# Capillary smoothing per regrown distance

A crystal grows into an amorphous layer, and the interface between them carries a small ripple. The quantity to find is the distance the interface must advance for the ripple amplitude to fall by the factor $1/e$. The answer, derived below, is

$$L_c=\frac{kT\left[\exp(\Delta G/kT)-1\right]}{\gamma\,\Omega\,q^2},$$

where $k$ is the Boltzmann constant, $T$ the temperature, $\Delta G$ the driving free energy per atom, $\gamma$ the interface energy per area, $\Omega$ the atomic volume and $q$ the wavenumber of the ripple. Cover the text below each question until you have written down your own answer.

## Premises and conventions

1. The crystal fills the region $z<h(x,t)$ and the amorphous phase the region $z>h(x,t)$. The profile does not depend on $y$ and is periodic in $x$.
2. Both phases have the same atomic volume $\Omega$, and there is no stress. Converting an atom then leaves the outer surface of the amorphous layer where it is.
3. An atom in the amorphous phase has a free energy higher by $\Delta G>0$ than an atom in the crystal. $\Delta G$ and $T$ are uniform and constant in time.
4. The interface energy $\gamma$ does not depend on orientation.
5. Atoms join and leave the crystal one at a time. The two rates obey detailed balance with the local free-energy change.
6. The rate of joining is the same at all points of the interface, whatever their curvature and orientation. Curvature therefore acts through the rate of leaving.
7. The ripple is small: its slope is much less than 1, and the capillary energy per atom is much less than $kT$. Terms of second order in the amplitude are dropped.

## Step 1: the free energy gained by one atom

Take a strip of width $w$ along $y$. The free energy has an area term and a bulk term, the latter measured from $z=0$:

$$F[h]=w\int\left[\gamma\sqrt{1+h_x^2}-\frac{\Delta G}{\Omega}\,h\right]dx .$$

Subscripts denote derivatives. The area term includes the constant energy of the flat interface, which does not affect variations.

**Predict.** An atom joins the crystal at the top of a bump that points into the amorphous phase. Is its gain in free energy larger or smaller than $\Delta G$?

Change the profile by a small periodic $\delta h(x)$. To first order,

$$\delta F=w\int\left[\gamma\frac{h_x}{\sqrt{1+h_x^2}}\,\delta h_x-\frac{\Delta G}{\Omega}\,\delta h\right]dx .$$

Integrate the first term by parts. The boundary terms cancel because $h$ and $\delta h$ are periodic, which leaves

$$\delta F=w\int\left[\gamma\kappa-\frac{\Delta G}{\Omega}\right]\delta h\,dx,$$

with the curvature

$$\kappa=-\frac{d}{dx}\frac{h_x}{\sqrt{1+h_x^2}}=-\frac{h_{xx}}{(1+h_x^2)^{3/2}} .$$

With this sign, $\kappa$ is positive where the crystal bulges into the amorphous phase, because $h_{xx}<0$ at a crest.

The added volume over $dx$ is $w\,\delta h\,dx$, which holds $w\,\delta h\,dx/\Omega$ atoms. Dividing the local change in $F$ by this number gives the change per atom, $-\Delta G+\gamma\Omega\kappa$. The local driving free energy is therefore

$$\Delta G_{\text{loc}}=\Delta G-\gamma\Omega\kappa .$$

The gain is smaller at a crest: the new atom there increases the interface area. At a trough $\kappa<0$, the area shrinks and the gain is larger.

## Step 2: from driving free energy to velocity

Let $k_+$ be the rate at which atoms join the crystal at an interface site and $k_-$ the rate at which they leave it. Detailed balance sets the ratio

$$\frac{k_-}{k_+}=\exp\left(-\frac{\Delta G_{\text{loc}}}{kT}\right).$$

The normal velocity $v_n$ is proportional to $k_+-k_-$. Write the part due to joining alone as $v_0$. Then

$$v_n=v_0\left[1-\exp\left(-\frac{\Delta G_{\text{loc}}}{kT}\right)\right].$$

By premise 6, $v_0$ has one value along the whole interface. It may still change with time, provided that it changes equally at all points.

Two abbreviations shorten the algebra:

$$\chi=\frac{\Delta G}{kT},\qquad \ell=\frac{\gamma\Omega}{kT}.$$

The first is a pure number. The second is a length, since $\gamma\Omega$ is an energy times a length. In these terms,

$$v_n=v_0\left[1-e^{-\chi+\ell\kappa}\right].$$

**Predict.** The profile $h$ is measured along $z$, but $v_n$ is measured along the local normal. Does this difference change the equation at first order in the ripple amplitude?

During $dt$ a point at fixed $x$ rises by $h_t\,dt$. The normal makes an angle with the $z$ axis whose cosine is $1/\sqrt{1+h_x^2}$, so $v_n=h_t/\sqrt{1+h_x^2}$. Hence

$$h_t=v_0\sqrt{1+h_x^2}\left[1-e^{-\chi+\ell\kappa}\right].$$

The square root is $1+h_x^2/2+\dots$, so its departure from 1 is of second order in the amplitude. It does not enter the linear equation.

## Step 3: put in a ripple

Write the profile as a plane that advances plus a cosine:

$$h(x,t)=L(t)+a(t)\cos qx,\qquad L(0)=0 .$$

Here $L$ is the regrown distance, $a$ the amplitude and $q=2\pi/\lambda$ for wavelength $\lambda$. To first order in $a$,

$$\kappa=-h_{xx}=a\,q^2\cos qx .$$

Expand the exponential for $\ell\kappa\ll1$:

$$e^{-\chi+\ell\kappa}=e^{-\chi}\left(1+\ell\kappa+\dots\right).$$

The equation of motion becomes

$$\frac{dL}{dt}+\frac{da}{dt}\cos qx=v_0\left(1-e^{-\chi}\right)-v_0e^{-\chi}\,\ell q^2a\cos qx .$$

This holds for every $x$. The constant terms must agree, and so must the coefficients of $\cos qx$:

$$\frac{dL}{dt}=v_0\left(1-e^{-\chi}\right),\qquad
\frac{da}{dt}=-v_0e^{-\chi}\,\ell q^2a .$$

The first equation is the velocity $v$ of a flat interface. The second has a negative sign, so the ripple decays.

**Check the sign and the factor without the expansion.** At a crest and at a trough the slope is zero, so $h_t=v_n$ there. The curvatures are $+aq^2$ and $-aq^2$. Half the difference between the two velocities is the rate at which half the crest-to-trough height changes:

$$\frac{v_{\text{crest}}-v_{\text{trough}}}{2}
=-v_0e^{-\chi}\,\frac{e^{\ell q^2a}-e^{-\ell q^2a}}{2}
=-v_0e^{-\chi}\sinh(\ell q^2a).$$

For $\ell q^2a\ll1$ the hyperbolic sine becomes its argument, and the equation for $da/dt$ returns.

## Step 4: replace time by distance

**Predict.** Suppose that $v_0$ doubles at some moment during the anneal, equally along the interface. Does the ripple decay over a shorter regrown distance?

Since $\chi>0$, $dL/dt$ is positive, and $L$ can serve as a clock. Divide the two rate equations:

$$\frac{da}{dL}=\frac{da/dt}{dL/dt}
=-\frac{e^{-\chi}}{1-e^{-\chi}}\,\ell q^2a .$$

Multiply numerator and denominator of the fraction by $e^{\chi}$:

$$\frac{da}{dL}=-\frac{\ell q^2}{e^{\chi}-1}\,a=-\frac{a}{L_c},
\qquad L_c=\frac{e^{\chi}-1}{\ell q^2}.$$

The factor $v_0$ has cancelled. Doubling it makes the interface advance twice as fast and the ripple decay twice as fast in time, so the decay per regrown distance stays the same.

Separate the variables and integrate from the starting amplitude $a_0$:

$$\int_{a_0}^{a(L)}\frac{da'}{a'}=-\int_0^L\frac{dL'}{L_c}
\quad\Longrightarrow\quad
a(L)=a_0\,e^{-L/L_c}.$$

Restoring $\chi$ and $\ell$ gives the result:

$$\boxed{\,a(L)=a_0\exp\left(-\frac{L}{L_c}\right),\qquad
L_c=\frac{kT\left[\exp(\Delta G/kT)-1\right]}{\gamma\Omega q^2}\,}$$

The units agree: $kT$ is an energy, and $\gamma\Omega q^2$ is an energy per length.

## Step 5: read the result

### Wavelength

**Predict.** By what factor does $L_c$ change when the wavelength doubles?

With $q=2\pi/\lambda$,

$$L_c=\frac{\lambda^2}{4\pi^2\ell}\left(e^{\chi}-1\right),$$

so the factor is 4. A profile with several wavelengths loses its short ones first. Because the equation is linear, the components do not mix. Their sum $\eta(x,L)$, the departure from the mean plane, obeys

$$\frac{\partial\eta}{\partial L}=\frac{\ell}{e^{\chi}-1}\,\frac{\partial^2\eta}{\partial x^2}.$$

Inserting $\eta=a(L)\cos qx$ returns the decay law. This is a diffusion equation in which regrown distance takes the place of time.

### Driving free energy

**Predict.** At fixed temperature, interface energy and atomic volume, does a larger $\Delta G$ make the interface smoother or rougher after a given regrown distance?

$L_c$ increases with $\Delta G$, so more of the ripple remains. The two rate equations show why. Smoothing is proportional to $v_0e^{-\chi}$, the contribution of atoms that leave the crystal. A larger $\chi$ suppresses these events relative to joining, while it raises the net advance per joining event.

Near equilibrium, $\chi\ll1$ and $e^{\chi}-1\to\chi$. Then

$$L_c\to\frac{\Delta G}{\gamma\Omega q^2},$$

and the temperature drops out apart from its effect on $\Delta G$, $\gamma$ and $\Omega$. For any $\chi>0$ the series

$$e^{\chi}-1=\chi+\frac{\chi^2}{2}+\frac{\chi^3}{6}+\dots$$

has positive terms, so it exceeds $\chi$. The near-equilibrium formula is therefore a lower bound on $L_c$ under the stated premises.

### The premise about the joining rate

**Predict.** Suppose that curvature also slows the joining of atoms at a crest. Does $L_c$ become longer or shorter?

Replace premise 6 by a joining rate multiplied by $e^{-\beta u}$, where $u=\ell\kappa$ and $0\le\beta\le1$. Detailed balance still fixes the ratio of the rates, so

$$\frac{v_n}{v_0}=e^{-\beta u}\left(1-e^{-\chi+u}\right).$$

Its derivative with respect to $u$ at $u=0$ is

$$-\beta\left(1-e^{-\chi}\right)-e^{-\chi}.$$

Divide by the flat-interface value $1-e^{-\chi}$ and set $u=\ell q^2a\cos qx$. The inverse decay length becomes

$$\frac{1}{L_c^{(\beta)}}=\ell q^2\left[\beta+\frac{1}{e^{\chi}-1}\right].$$

A positive $\beta$ makes the decay length shorter. At $\beta=0$ the boxed result returns. Detailed balance alone thus does not fix $L_c$ far from equilibrium; premise 6 supplies the missing information.

## Numerical illustration: unrelaxed amorphous silicon

Here "unrelaxed" means that the amorphous network stores free energy above that of its relaxed state. Let the relaxed network have a driving free energy $\Delta G_r$ per atom and let the stored part be $G_s$ per atom. Then $\Delta G=\Delta G_r+G_s$. By premise 3 the stored part stays constant until the interface reaches it.

| Quantity | Value | Status |
|---|---:|---|
| Temperature $T$ | 800 K | given |
| Ripple wavelength $\lambda$ | 50 nm | given |
| Starting amplitude $a_0$ | 0.5 nm | given |
| Regrown distance $L$ | 100 nm | given |
| Relaxed driving free energy $\Delta G_r$ | 0.10 eV | assumed |
| Stored free energy $G_s$ | 0.04 eV | assumed |
| Interface energy $\gamma$ | 0.3 J/m² | assumed |
| Atomic volume $\Omega$ | 0.02 nm³ | assumed |

The results belong to this model of silicon, since they rest on the assumed parameters.

**Predict.** Will the ripple lose more or less than half of its amplitude over the given regrown distance?

First find the thermal energy and the reduced drive:

$$kT=0.0689\ \text{eV},\qquad
\Delta G=0.140\ \text{eV},\qquad
\chi=2.03.$$

The wavenumber and capillary length are

$$q=0.126\ \text{nm}^{-1},\qquad
\ell=0.543\ \text{nm}.$$

The starting slope is at most $a_0q=0.0628$, and the largest capillary energy divided by $kT$ is $\ell q^2a_0=0.00429$. Both are small compared with 1, as premise 7 requires. The decay length follows:

$$L_c=\frac{e^{\chi}-1}{\ell q^2}=772\ \text{nm}.$$

After the given regrowth the amplitude is

$$a(L)=a_0e^{-L/L_c}=0.439\ \text{nm},$$

which is 87.8 percent of its starting value. The ripple loses less than half of its amplitude.

With the stored free energy removed and all other parameters kept, the decay length would be 381 nm, and 76.9 percent of the amplitude would remain. In this model the unrelaxed state therefore preserves more of the ripple over the same regrown distance.

The decay length rises ever more steeply with the driving free energy and pulls away from the near-equilibrium formula $\Delta G/(\gamma\Omega q^2)$, which stays below it as a lower bound. Both are plotted against $\Delta G$ at $T=800$ K and $\lambda=50$ nm, with $\gamma$ and $\Omega$ fixed at the values in the table; vertical lines mark the relaxed and unrelaxed networks. At the unrelaxed line the full result is 3.3 times the near-equilibrium value.

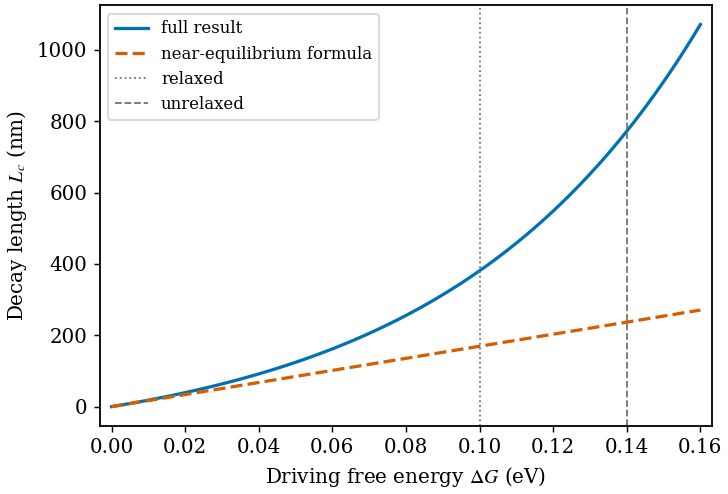

